# Exponential tail above an inelastic threshold: margin comments

**The line under comment.** "Above the threshold energy $U$ the isotropic part of the electron distribution falls as
$$f_0(\varepsilon)\propto\exp\left[-\frac{N}{eE}\int_U^{\varepsilon}\sqrt{3\,\sigma_m\sigma_i}\;d\varepsilon'\right]."$$
The comments derive this exponent twice, find the slowly varying factor in front of it, and put numbers to a model of atomic hydrogen.

**On the symbols.** $E$ is the magnitude of a steady, uniform field, $e>0$ the elementary charge, $m$ the electron mass, $N$ the gas density and $\varepsilon=mv^2/2$ the kinetic energy. The cosine $\mu$ is taken between the velocity and the force on the electron. Density is $n=4\pi\int f_0v^2dv$, so the number of electrons per unit energy is proportional to $\sqrt{\varepsilon}\,f_0$. The total inelastic cross section is $\sigma_i$. The momentum-transfer cross section includes it:
$$\sigma_m=\int(1-\cos\chi)\,d\sigma_{el}+\sigma_i .$$
Two abbreviations help:
$$G=\frac{eE}{N},\qquad k(\varepsilon)=\frac{\sqrt{3\sigma_m\sigma_i}}{G}.$$
$G$ is an energy times an area, and $1/k$ is an energy, the local e-folding width of the tail.

**On the shared physical picture.** Atoms are at rest and so heavy that elastic collisions change only the direction of an electron. An inelastic collision removes it from the tail. Collisions between electrons, and collisions that give energy back, are left out. The state is steady, and electrons enter the tail from below $U$.

## First derivation: the kinetic equation and its slowly varying solution

**On "expand in angle".** With the acceleration $a=eE/m$, the field term of the Boltzmann equation is
$$a\left[\mu\frac{\partial f}{\partial v}+\frac{1-\mu^2}{v}\frac{\partial f}{\partial\mu}\right].$$
Insert $f=f_0(v)+\mu f_1(v)$. Averaging over $\mu$ uses $\langle\mu^2\rangle=1/3$ and $\langle1-\mu^2\rangle=2/3$:
$$a\left[\frac13\frac{df_1}{dv}+\frac{2}{3v}f_1\right]=\frac{a}{3v^2}\frac{d}{dv}\left(v^2f_1\right)=-Nv\sigma_if_0 .$$
Multiplying by $3\mu$ before averaging leaves $a\,df_0/dv$ on the left, since the terms in $f_1$ are odd in $\mu$. On the right, elastic scattering multiplies the $\mu$ component by the mean of $\cos\chi$, and inelastic scattering removes it. Hence
$$a\frac{df_0}{dv}=-Nv\sigma_mf_1 .$$
This is where the inelastic part of $\sigma_m$ comes from.

**On "diffusion in energy".** Eliminate $f_1$:
$$\frac{a^2}{3Nv^2}\frac{d}{dv}\left(\frac{v}{\sigma_m}\frac{df_0}{dv}\right)=Nv\sigma_if_0 .$$
Now use $d/dv=mv\,d/d\varepsilon$. The inner derivative gives $v\,df_0/dv=2\varepsilon\,df_0/d\varepsilon$, and the left side becomes
$$\frac{2ma^2}{3Nv}\frac{d}{d\varepsilon}\left(\frac{\varepsilon}{\sigma_m}\frac{df_0}{d\varepsilon}\right).$$
Multiply both sides by $mv/2$ and divide by $N$. With $ma=eE$,
$$\frac{G^2}{3}\frac{d}{d\varepsilon}\left(\frac{\varepsilon}{\sigma_m}\frac{df_0}{d\varepsilon}\right)=\varepsilon\,\sigma_i f_0 .$$
The factor 3 in the final exponent is the 3 of the angular average. With $p=\varepsilon/\sigma_m$ the equation reads
$$(p f_0')'=p\,k^2f_0 ,$$
where a prime is a derivative with respect to $\varepsilon$.

**On "for slowly varying cross sections".** Write $f_0=A\,e^{-S}$ with $S=\int_U^\varepsilon k\,d\varepsilon'$. Then $pf_0'=p(A'-kA)e^{-S}$. Differentiating once more, and cancelling $pk^2A$ on both sides, gives
$$(pA')'-(pkA)'-pkA'=0 .$$
Slow variation means that $A$ and $p$ change little over the width $1/k$. The first term then has one slow derivative more than the others and is dropped. What remains is $2pkA'+(pk)'A=0$, so
$$A\propto(pk)^{-1/2}\propto\varepsilon^{-1/2}\left(\frac{\sigma_m}{\sigma_i}\right)^{1/4}.$$
The second solution, with $e^{+S}$, grows with energy and is excluded because no electrons arrive from arbitrarily high energy. The result is
$$f_0\propto\varepsilon^{-1/2}\left(\frac{\sigma_m}{\sigma_i}\right)^{1/4}\exp\left[-\frac{N}{eE}\int_U^\varepsilon\sqrt{3\sigma_m\sigma_i}\,d\varepsilon'\right].$$
The sign "$\propto$" in the commented line therefore refers to the exponential factor, with the slow factor $A$ suppressed.

**On how slow is slow.** For constant cross sections $A=\varepsilon^{-1/2}$. The dropped term is then proportional to $\varepsilon^{-3/2}/4$, and $(pkA)'$ to $k\varepsilon^{-1/2}/2$. Their ratio is $1/(2k\varepsilon)$. The condition is thus $k\varepsilon\gg1$: the tail must fall within an energy small compared with $\varepsilon$ itself. If $\sigma_i$ rises continuously from zero at $U$, then $k=0$ there and the slow-variation premise fails at that point; the formula then applies from an energy where $k$ has become slowly varying.

## Second derivation: a random walk with removal

**On leaving the kinetic equation aside.** Follow one electron from collision to collision. Let every collision be isotropic, so that the total cross section equals $\sigma_m$. A collision is elastic with probability $c=1-q$, where $q=\sigma_i/\sigma_m$; otherwise the electron is removed.

After an elastic collision the electron leaves with $\mu$ uniform between $-1$ and $1$. It travels a path $s$ with probability density $N\sigma_me^{-N\sigma_ms}$. For a nearly straight path the field does the work
$$w=eE\,\mu s .$$
Let $\psi(\varepsilon)\,d\varepsilon$ be the rate of collisions in $d\varepsilon$. Each collision at $\varepsilon$ ends a flight that began at $\varepsilon-w$, so
$$\psi(\varepsilon)=\left\langle c\,\psi(\varepsilon-w)\right\rangle ,$$
with the average taken over $\mu$ and $s$.

**On "the tail is locally exponential".** Put $\psi=\exp(-\int K\,d\varepsilon)$. If $K$, $c$ and $\sigma_m$ vary slowly over the energies gained in a flight, $\psi(\varepsilon-w)=\psi(\varepsilon)e^{Kw}$, and the balance becomes $1=c\langle e^{Kw}\rangle$. Set $\kappa=KG/\sigma_m$. For $\kappa<1$ the integral over $s$ gives $1/(1-\kappa\mu)$, and the integral over $\mu$ gives
$$\frac1c=\frac12\int_{-1}^{1}\frac{d\mu}{1-\kappa\mu}=\frac{\operatorname{artanh}\kappa}{\kappa}.$$
The right side is a power series in $\kappa^2$ with positive coefficients. It rises from 1 at $\kappa=0$ without bound as $\kappa\to1$, so each $c$ between 0 and 1 has one positive root. The root $-\kappa$ belongs to the growing solution.

**On recovering the square root.** Solve for the removal probability and expand:
$$q=1-\frac{\kappa}{\operatorname{artanh}\kappa}=\frac{\kappa^2}{3}+\frac{4\kappa^4}{45}+\dots$$
Inversion gives $\kappa^2=3q-\frac{12}{5}q^2+\dots$, and therefore
$$K=\frac{\sigma_m}{G}\,\kappa=\frac{N}{eE}\sqrt{3\sigma_m\sigma_i}\left(1-\frac25\frac{\sigma_i}{\sigma_m}+\dots\right).$$
For $\sigma_i\ll\sigma_m$ this is $k$. The rate $\psi$ is proportional to $\sigma_mv$ times $\sqrt\varepsilon f_0$, hence to $\sigma_m\varepsilon f_0$. The factor $\sigma_m\varepsilon$ is slow, so $f_0$ carries the same exponential as $\psi$. This completes the second derivation.

**On flights that start below $U$.** There the removal probability is zero and the balance is different. Take the same constant $\sigma_m$ below $U$. A single flight gains more than $W$ with probability at most $\frac12e^{-\sigma_mW/G}$. Since $\kappa<1$, this falls faster with $W$ than $e^{-KW}$. Far enough above $U$ the direct arrivals from below no longer affect the exponent.

**On the factor $\varepsilon^{-1/2}$ in the walk.** The path is slightly curved. To first order in the curvature, the displacement along the force after a path $s$ is $\mu s+(1-\mu^2)eEs^2/(4\varepsilon)$. The averages $\langle1-\mu^2\rangle=2/3$ and $\langle s^2\rangle=2/(N\sigma_m)^2$ turn the balance for constant cross sections and small $q$ into
$$q=\frac{\kappa^2}{3}\left(1+\frac{1}{k\varepsilon}\right).$$
Hence $K=k-1/(2\varepsilon)$ to first order in $1/(k\varepsilon)$, so $\psi\propto\varepsilon^{1/2}e^{-k\varepsilon}$. Division by $\varepsilon$ gives $f_0\propto\varepsilon^{-1/2}e^{-k\varepsilon}$, the prefactor found in the first derivation.

## Numbers for a hydrogen model

**On the size of the width.** Take $E/N=$ 80 Td, with 1 Td $=10^{-21}$ V m², and $U=$ 10.2 eV. The cross sections are assumed constant above $U$: $\sigma_m=$ 5 Å² and $\sigma_i=$ 0.5 Å². Every inelastic collision in the model costs the energy $U$. All values below belong to this model. The e-folding width is
$$\frac1k=\frac{eE}{N\sqrt{3\sigma_m\sigma_i}},$$
which gives 2.92 eV. The slowness ratio $1/(2k\varepsilon)$ at $\varepsilon=U$ is 0.143.

**On testing the prefactor.** For constant cross sections the energy equation becomes $(\varepsilon f_0')'=k^2\varepsilon f_0$. Its decaying solution is the modified Bessel function $K_0(k\varepsilon)$. The table compares three forms of $f_0(\varepsilon)/f_0(U)$.

| $\varepsilon$ (eV) | exponential alone | with $\sqrt{U/\varepsilon}$ | $K_0(k\varepsilon)/K_0(kU)$ |
|---|---|---|---|
| 15.3 | 0.174 | 0.142 | 0.144 |
| 20.4 | 0.0304 | 0.0215 | 0.0219 |
| 30.6 | 9.27 × 10⁻⁴ | 5.35 × 10⁻⁴ | 5.46 × 10⁻⁴ |

In the last row the exponential alone is 1.70 times the Bessel value. With the prefactor the ratio is 0.980.

**On "negligible return".** An electron at $\varepsilon+U$ that excites an atom reappears at $\varepsilon$. This adds the gain $(\varepsilon+U)\sigma_if_0(\varepsilon+U)$ against the loss $\varepsilon\sigma_if_0(\varepsilon)$. At $\varepsilon=U$ the Bessel solution gives a gain-to-loss ratio of 0.0437. For $\varepsilon\gg U$ an exponential with slope $K_r$ must satisfy
$$K_r^2=k^2\left(1-e^{-K_rU}\right),$$
provided that the returning electrons are isotropic and so add nothing to $f_1$. The solution is $K_r/k=$ 0.984. Return flattens the tail, and the premise behind the simple formula is $e^{-kU}\ll1$.

**On "two terms suffice".** From the equation for $f_1$, with $f_0'=-kf_0$ at leading order,
$$\frac{f_1}{f_0}=\frac{G}{\sigma_m}k=\sqrt{\frac{3\sigma_i}{\sigma_m}} .$$
The model value is 0.548. The sum $f_0+\mu f_1$ stays positive in all directions if $\sigma_i<\sigma_m/3$. The walk, which has no angular truncation, gives $\kappa=$ 0.525. Its slope is thus 0.959 times that of the two-term formula, against 0.960 from the factor $1-2\sigma_i/(5\sigma_m)$.

The two-term slope lies above that of the walk throughout, and the gap widens as inelastic collisions become more frequent. Plotted is the scaled slope $\kappa=KG/\sigma_m$ against $\sigma_i/\sigma_m$, a form in which no other parameter has to be fixed; the vertical line marks the model's ratio of 0.1. The two-term curve crosses $\kappa=1$ at $\sigma_i=\sigma_m/3$, while the walk stays below that value.

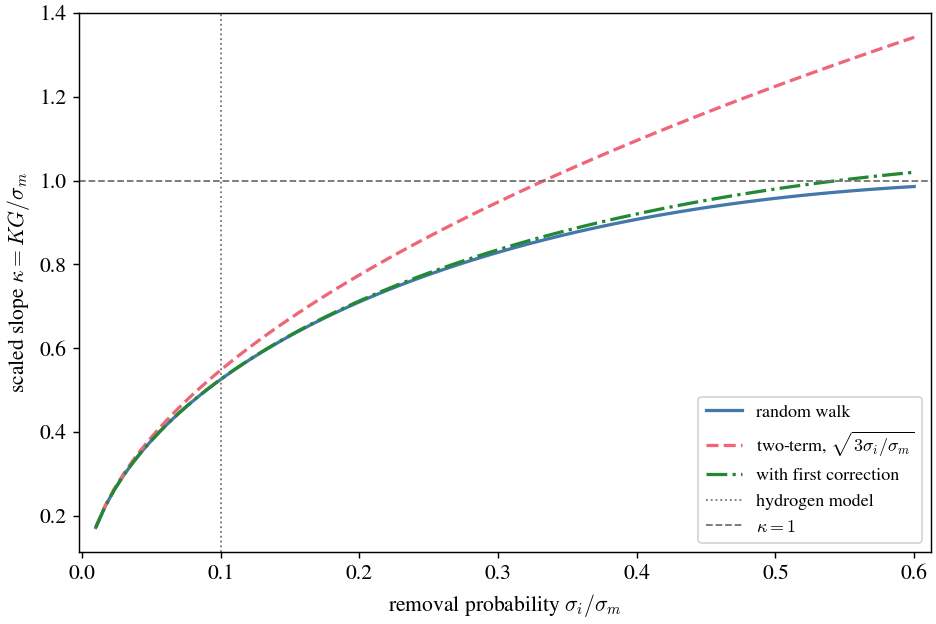

## What each route assumes

**Both routes.** The field is steady and uniform, elastic collisions cost no energy, and electrons that have scattered inelastically do not return to the tail. Cross sections vary little over the width $1/k$, and $k\varepsilon\gg1$.

**The kinetic equation.** The angular distribution is cut after the term in $\mu$, which calls for $3\sigma_i\ll\sigma_m$. Elastic scattering may be anisotropic; its angular dependence enters through $\sigma_m$.

**The random walk.** Every elastic collision is isotropic, and successive flights are independent. The relation between $c$ and $\kappa$ needs no cut in angle and no small $\sigma_i/\sigma_m$. Smallness of that ratio enters at the last step, where $\kappa$ is replaced by $\sqrt{3\sigma_i/\sigma_m}$.